# Which alkali lines can keep the bare dipole operator?

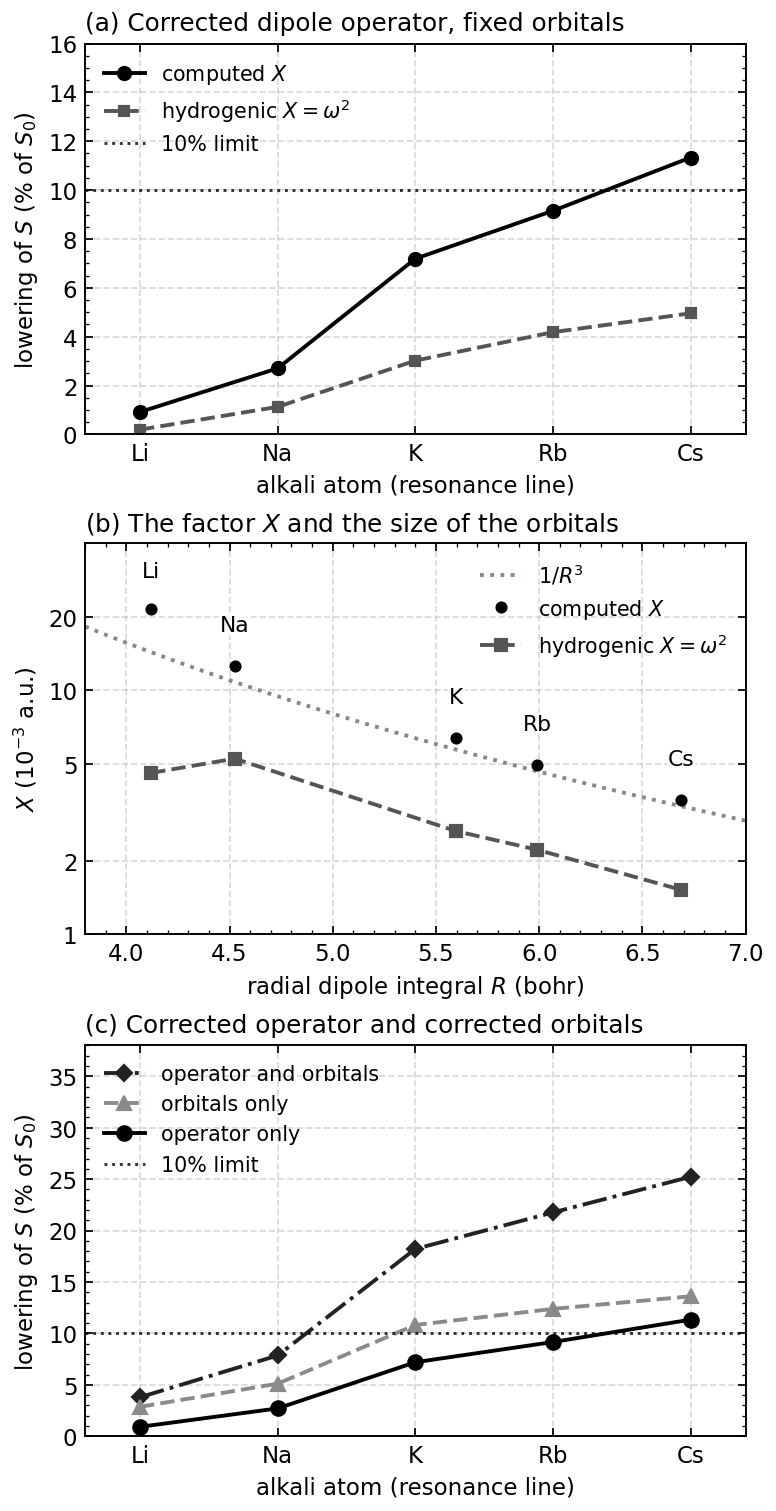

Suppose your valence-electron code already contains a core-polarization potential but still evaluates line strengths with the bare dipole operator $-\mathbf r$. You want to know for which alkali resonance lines this is good enough, if the missing operator correction may change the code's line strength $S$ by at most 10%.

The quantity needed is the operator's effect on orbitals that are already polarized. Panel (c) doesn't plot it, because all its curves are referred to $S_0$, the strength with neither correction. It follows from two of them:

$$q=\frac{L_{\rm both}-L_{\rm orb}}{1-L_{\rm orb}},$$

where $L_{\rm both}$ is the lowering marked by the diamonds and $L_{\rm orb}$ that marked by the triangles, both as fractions.

## Rubidium decides

At Rb I read $L_{\rm both}=0.218$ and $L_{\rm orb}=0.124$, each to about $\pm0.003$. Then

$$q=\frac{0.218-0.124}{0.876}=0.107.$$

Independent reading errors give $\pm0.005$. With both errors at their full size and in the least favourable directions, $q$ is still 0.101. Now compare the black circle for Rb with the dotted limit: on unpolarized orbitals, the same operator correction falls on the other side of it.

The difference comes from the orbitals. The operator multiplies the strength by $(1-\alpha X)^2$, where $\alpha$ is the core polarizability and $X$ measures how strongly the transition samples the core's induced dipole field. The polarization potential pulls the valence orbitals inward, so the radial dipole integral $R$ shrinks by $\sqrt{0.876}=0.936$. In panel (b) the computed $X$ for Rb lies close to the $1/R^3$ curve. If $X$ also follows that law as this one atom contracts, it grows by $0.936^{-3}=1.22$. Scaling the height of the Rb circle by this factor gives about 11%, close to the value of $q$ found above. The contraction therefore lowers $S$ once through $R$, and again by strengthening the operator correction.

The same two readings at K give $q\approx0.08$, safely inside the tolerance. At Cs they give about 0.13.

## The setting to choose

| Resonance line | Operator to use with the polarization potential |
|---|---|
| Li, Na, K | bare $-\mathbf r$ is acceptable at 10% |
| Rb, Cs | include the core-dipole correction |

The Rb entry is a cautious choice, since reading error isn't the main uncertainty there. The 10% limit corresponds to $\alpha X=1-\sqrt{0.9}=0.051$, while $q=0.107$ corresponds to 0.055. With the orbitals held fixed, a polarizability about 7% smaller would bring Rb down to the limit. The core response used here is time-dependent LDA, acting on Hartree–Fock valence orbitals. For Na$^+$, its static polarizability is 14% above the Hartree–Fock value. A shift of that size in Rb$^+$ would be enough to reverse the verdict. The calculation is also non-relativistic, which matters most for Rb and Cs, and it leaves out valence–core exchange in the dipole operator.

Potassium has more room: at fixed orbitals, its $\alpha X$ would have to rise by about a fifth to reach the limit. For a 10% budget devoted to this one omission, K is the heaviest of the five for which I would keep the bare operator. If the budget must also cover other errors, switch the correction on at K too.